# Sideband correlations of periodically modulated white noise

Let $n(t)$ be real white noise with zero mean, and let $m(t)$ be a real, dimensionless, deterministic function with period $T=1/f_0$. Their product is

$$x(t)=m(t)\,n(t).$$

Write $g_r$ for the Fourier coefficient of $m^2$ of order $r$:

$$g_r=\frac1T\int_0^T m^2(t)\,e^{-i2\pi r f_0t}\,dt .$$

The result to be derived is that the components of $x$ at $f+kf_0$ and $f+lf_0$, with integers $k$ and $l$, have the cross-spectrum

$$\boxed{S_{kl}=S_0\,g_{k-l}}$$

where $S_0$ is the density of $n$. For $k=l$ this is the time-averaged density $S_0g_0=S_0\overline{m^2}$, the bar being the mean over one period.

## Conventions

All densities are two-sided: they refer to positive and negative frequencies. For a real process the one-sided density is twice as large. Angle brackets are ensemble averages and a star is complex conjugation.

The record lasts $NT$, a whole number $N$ of modulation periods. Its normalized Fourier amplitude is

$$X(f)=\frac{1}{\sqrt{NT}}\int_0^{NT}x(t)\,e^{-i2\pi ft}\,dt .$$

With $X_k=X(f+kf_0)$, the cross-spectrum is

$$S_{kl}=\lim_{N\to\infty}\langle X_kX_l^*\rangle .$$

The order of the indexes matters, since exchanging $k$ and $l$ conjugates $S_{kl}$. The mean of $m^2$ over a period is taken to be finite.

## Pulsed photocurrent as modulated white noise

A model photodiode is illuminated by an optical pulse train with a repetition rate of 10 GHz. Two premises define its shot noise. Carriers are generated independently, at a rate $\lambda(t)$ proportional to the optical power, and each carrier delivers its charge $q$ to the circuit instantaneously. The mean current is then $I(t)=q\lambda(t)$, with time average $I_0$.

In a short interval $dt$ the number of carriers is Poisson distributed, so its variance equals its mean $\lambda(t)\,dt$. The charge variance is $q^2\lambda(t)\,dt=qI(t)\,dt$. Counts in disjoint intervals are independent. The current fluctuation $\delta i=i-I$ therefore has the covariance

$$\langle\delta i(t)\,\delta i(t')\rangle=qI(t)\,\delta(t-t').$$

Now choose

$$S_0=qI_0,\qquad m(t)=\sqrt{I(t)/I_0}.$$

For a current that is positive at all times, $n=\delta i/m$ is defined, and its covariance is

$$\langle n(t)n(t')\rangle=\frac{qI(t)}{m^2(t)}\,\delta(t-t')=S_0\,\delta(t-t').$$

Thus $\delta i=mn$ has the required form. The modulating function is the square root of the normalized current, and $m^2$ is the normalized current itself.

## First derivation: covariance in time

This route starts from the time-domain statement of whiteness,

$$\langle n(t)n(t')\rangle=S_0\,\delta(t-t').$$

Insert $x=mn$ into both amplitudes. The second one is conjugated, which reverses the sign of its exponent:

$$\langle X_kX_l^*\rangle=\frac{1}{NT}\int_0^{NT}\!\!\int_0^{NT}m(t)m(t')\langle n(t)n(t')\rangle\,e^{-i2\pi(f+kf_0)t}\,e^{i2\pi(f+lf_0)t'}\,dt\,dt'.$$

The delta function sets $t'=t$. The two factors of $m$ become $m^2(t)$, and the common frequency $f$ cancels from the exponent:

$$\langle X_kX_l^*\rangle=\frac{S_0}{NT}\int_0^{NT}m^2(t)\,e^{-i2\pi(k-l)f_0t}\,dt .$$

Both factors of the integrand have period $T$, because $k-l$ is an integer. The integral over the record is $N$ times the integral over one period, so

$$\langle X_kX_l^*\rangle=\frac{S_0}{T}\int_0^T m^2(t)\,e^{-i2\pi(k-l)f_0t}\,dt=S_0\,g_{k-l}.$$

The right side does not depend on $N$, so the limit leaves it unchanged. It does not depend on $f$ either: the time-averaged spectrum and all the cross-spectra are flat.

## Second derivation: mixing of frequency components

This route starts from a stationary noise with a flat spectrum and follows each of its components through the modulator. No delta function in time is used.

**Components of the source.** Represent $n$ on the record by a Fourier series with random coefficients,

$$n(t)=\frac{1}{\sqrt{NT}}\sum_j c_j\,e^{i2\pi jt/(NT)},\qquad c_{-j}=c_j^*,\quad\langle c_j\rangle=0 .$$

Stationarity means here that the second moments are unchanged by a shift of $n$ around the record. A shift by $\tau$ replaces $c_j$ by $c_j e^{i2\pi j\tau/(NT)}$. Hence

$$\langle c_jc_{j'}^*\rangle=e^{i2\pi(j-j')\tau/(NT)}\langle c_jc_{j'}^*\rangle\quad\text{for every }\tau .$$

For $j\neq j'$ this requires $\langle c_jc_{j'}^*\rangle=0$. The flat spectrum supplies $\langle|c_j|^2\rangle=S_0$.

Take $f$ on the frequency grid, $f=j/(NT)$. Since $f_0=N/(NT)$, each frequency $f+af_0$ with integer $a$ is also on the grid. Call the source amplitude there $C_a$. Then

$$\langle C_aC_b^*\rangle=S_0\,\delta_{ab}.$$

**Action of the modulator.** Expand the modulating function as

$$m(t)=\sum_p m_p\,e^{i2\pi pf_0t}.$$

The term of order $p$ moves a component up by $pf_0$. What arrives at $f+kf_0$ through this term started at $f+(k-p)f_0$. With $a=k-p$,

$$X_k=\sum_a m_{k-a}\,C_a .$$

If the series for $m$ is infinite, truncate it first and then extend it. The $C_a$ are uncorrelated and have equal variance, and $\sum_p|m_p|^2=\overline{m^2}$ is finite, so the sum converges in mean square.

**Correlation of the outputs.** Two output components are correlated through the sources that they share:

$$\langle X_kX_l^*\rangle=\sum_{a,b}m_{k-a}m_{l-b}^*\langle C_aC_b^*\rangle=S_0\sum_a m_{k-a}\,m_{l-a}^* .$$

Because $m$ is real, $m_{l-a}^*=m_{a-l}$. Returning to $p=k-a$ gives

$$\langle X_kX_l^*\rangle=S_0\sum_p m_p\,m_{k-l-p}.$$

The remaining sum is found by squaring the series for $m$:

$$m^2(t)=\sum_{p,s}m_pm_s\,e^{i2\pi(p+s)f_0t}.$$

Terms of order $r$ have $s=r-p$, so $g_r=\sum_p m_pm_{r-p}$. With $r=k-l$ the correlation becomes $S_0g_{k-l}$, as before. The grid spacing $1/(NT)$ tends to zero as $N$ grows, and the result is the same at each grid frequency.

## What each route assumes

Both routes take $m$ to be real, deterministic and periodic, with a finite mean square. Both use second moments of the noise, so neither requires a Gaussian distribution. They differ in the form of whiteness from which they start.

| | Covariance in time | Mixing of components |
|---|---|---|
| Premise on $n$ | delta-correlated with constant strength $S_0$ | second moments invariant under shifts around the record, flat density $S_0$ |
| Frequency $f$ | any real value | a grid value, with spacing tending to zero |
| Step that produces $m^2$ | the delta function sets $t'=t$ | uncorrelated sources leave a convolution of $m_p$ |
| Use of periodicity | the record contains $N$ equal periods | $m$ has a Fourier series |

The first route can also start directly from $qI(t)\,\delta(t-t')$, without dividing by $m$. It then covers a photocurrent that vanishes during part of the period.

The second route shows what replaces the result when the source is stationary but not flat. If $\langle C_aC_b^*\rangle=S_n(f+af_0)\,\delta_{ab}$, the same steps give

$$S_{kl}(f)=\sum_a m_{k-a}\,m_{l-a}^*\,S_n(f+af_0).$$

The density can be taken out of the sum if it has the same value at all source frequencies for which $m_{k-a}m_{l-a}^*$ is nonzero. Flatness at those frequencies is sufficient for $S_{kl}=S_0g_{k-l}$.

## Two modulators worked by hand

**A sinusoidal gain variation.** Let $m(t)=1+a\cos(2\pi f_0t)$ with real $a$. Squaring gives

$$m^2=1+\frac{a^2}{2}+2a\cos(2\pi f_0t)+\frac{a^2}{2}\cos(4\pi f_0t).$$

Therefore

$$g_0=1+\frac{a^2}{2},\qquad g_{\pm1}=a,\qquad g_{\pm2}=\frac{a^2}{4}.$$

The mixing picture accounts for the last coefficient. Since $m_0=1$ and $m_{\pm1}=a/2$, components two spacings apart share one source, midway between them. It reaches each of them with weight $a/2$, and the product is $a^2/4$. Components more than two spacings apart share no source and are uncorrelated.

**A periodic switch.** Let $m=1$ during a fraction $d$ of each period, centered on $t=0$, and $m=0$ otherwise. Then $m^2=m$, and

$$g_0=d,\qquad g_r=\frac{\sin(\pi rd)}{\pi r}\quad(r\neq0).$$

The time-averaged density is $S_0d$, whereas the square of the mean of $m$ would give $S_0d^2$. For $d=1/2$, components separated by $2f_0$ are uncorrelated, while adjacent ones have the correlation coefficient $g_1/g_0=2/\pi$.

## Correlations in the pulsed photodiode

Let the mean photocurrent be a train of Gaussian pulses with rms duration $\sigma$:

$$I(t)=I_0\sum_j\frac{T}{\sigma\sqrt{2\pi}}\,e^{-(t-jT)^2/(2\sigma^2)}.$$

Here $m^2=I/I_0$. In the integral for $g_r$, the contributions of all pulses to one period join into the integral of a single pulse over the whole time axis:

$$g_r=\int_{-\infty}^{\infty}\frac{e^{-t^2/(2\sigma^2)}}{\sigma\sqrt{2\pi}}\,e^{-i2\pi rf_0t}\,dt=e^{-(2\pi rf_0\sigma)^2/2}.$$

Since $g_0=1$, the time-averaged density is $qI_0$ for every pulse duration. The duration enters through the correlations. As all components have equal density, $g_{k-l}$ is also their correlation coefficient.

For the model, take an assumed average current of 5 mA and an assumed rms pulse duration of 5 ps. The repetition period is 100 ps. The cross-spectra are as follows.

| $k-l$ | Separation (GHz) | $g_{k-l}$ | $S_{kl}$ (A²/Hz) |
|---|---|---|---|
| 0 | 0 | 1 | 8.01 × 10⁻²² |
| 1 | 10 | 0.952 | 7.63 × 10⁻²² |
| 2 | 20 | 0.821 | 6.58 × 10⁻²² |
| 4 | 40 | 0.454 | 3.64 × 10⁻²² |

If the pulses arrive later by $t_0$, substitution in the integral multiplies $g_r$ by $e^{-i2\pi rf_0t_0}$. The magnitudes of the correlations are unchanged, and their phases carry the arrival time.

## Consequence for the phase of a microwave harmonic

For pulses centered on $t=jT$, the mean current contains the harmonic

$$2I_0g_k\cos(2\pi kf_0t),\qquad k\ge1 .$$

Its noise is resolved into an in-phase part $a(t)$ and a quadrature part $b(t)$ by multiplying $x$ with $2\cos(2\pi kf_0t)$ and $-2\sin(2\pi kf_0t)$. At a baseband frequency $\nu$, set $f=\nu$ in the definition of $X_k$. The two amplitudes are

$$A=X_k+X_{-k},\qquad B=-i\,(X_k-X_{-k}).$$

Their densities contain the correlation between $k$ and $-k$, whose order is $2k$. Since $g_{2k}$ is real here,

$$S_a=2S_0(1+g_{2k}),\qquad S_b=2S_0(1-g_{2k}).$$

A direct check of $S_b$ treats $b$ as white noise multiplied by the periodic function $-2m\sin(2\pi kf_0t)$. Its time-averaged density is

$$S_0\,\overline{4m^2\sin^2(2\pi kf_0t)}=2S_0\,\overline{m^2\,[1-\cos(4\pi kf_0t)]}=2S_0(1-g_{2k}).$$

The sine passes through zero at the pulse centers, so noise generated there does not enter $b$.

A small phase deviation $\varphi$ changes the harmonic by $-2I_0g_k\varphi\sin(2\pi kf_0t)$ to first order, so $b=2I_0g_k\varphi$. The phase density is

$$S_\varphi=\frac{S_b}{4I_0^2g_k^2}=\frac{q}{2I_0}\,\frac{1-g_{2k}}{g_k^2}.$$

With $u=(2\pi kf_0\sigma)^2$, the Gaussian coefficients are $g_k^2=e^{-u}$ and $g_{2k}=e^{-2u}$. Hence

$$S_\varphi=\frac{q}{2I_0}\left(e^{u}-e^{-u}\right)=\frac{q}{I_0}\sinh\!\left[(2\pi kf_0\sigma)^2\right].$$

Dropping the sideband correlation would replace $1-g_{2k}$ by 1. The factor $1-g_{2k}$ is therefore the ratio of the phase density to the value computed from uncorrelated sidebands.

| $k$ | Harmonic (GHz) | $1-g_{2k}$ | $S_\varphi$ (rad²/Hz) |
|---|---|---|---|
| 1 | 10 | 0.179 | 3.17 × 10⁻¹⁸ |
| 2 | 20 | 0.546 | 1.30 × 10⁻¹⁷ |
| 3 | 30 | 0.831 | 3.24 × 10⁻¹⁷ |

At the first harmonic the model's two-sided phase density is -175.0 dB relative to 1 rad²/Hz. As $\sigma$ tends to zero at fixed $k$, $g_{2k}$ tends to 1. The shot noise of the harmonic then lies entirely in the in-phase part, with $S_a=4S_0$, and its contribution to the phase vanishes.

How much does the sideband correlation lower the phase noise as the pulses get shorter? The plot shows $S_\varphi$ of the first harmonic against $\sigma$, with and without the correlation, at a repetition rate of 10 GHz and an average current of 5 mA. The curves nearly meet at the longest pulses, but toward short ones the uncorrelated value levels off at $q/(2I_0)$ while the full density keeps falling as $\sigma^2$.

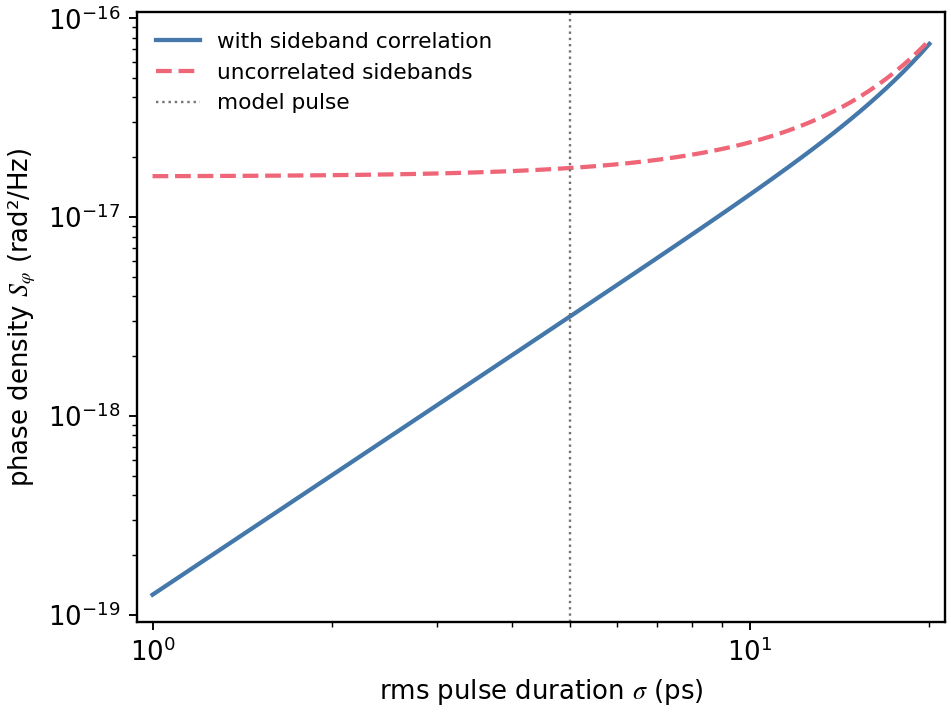

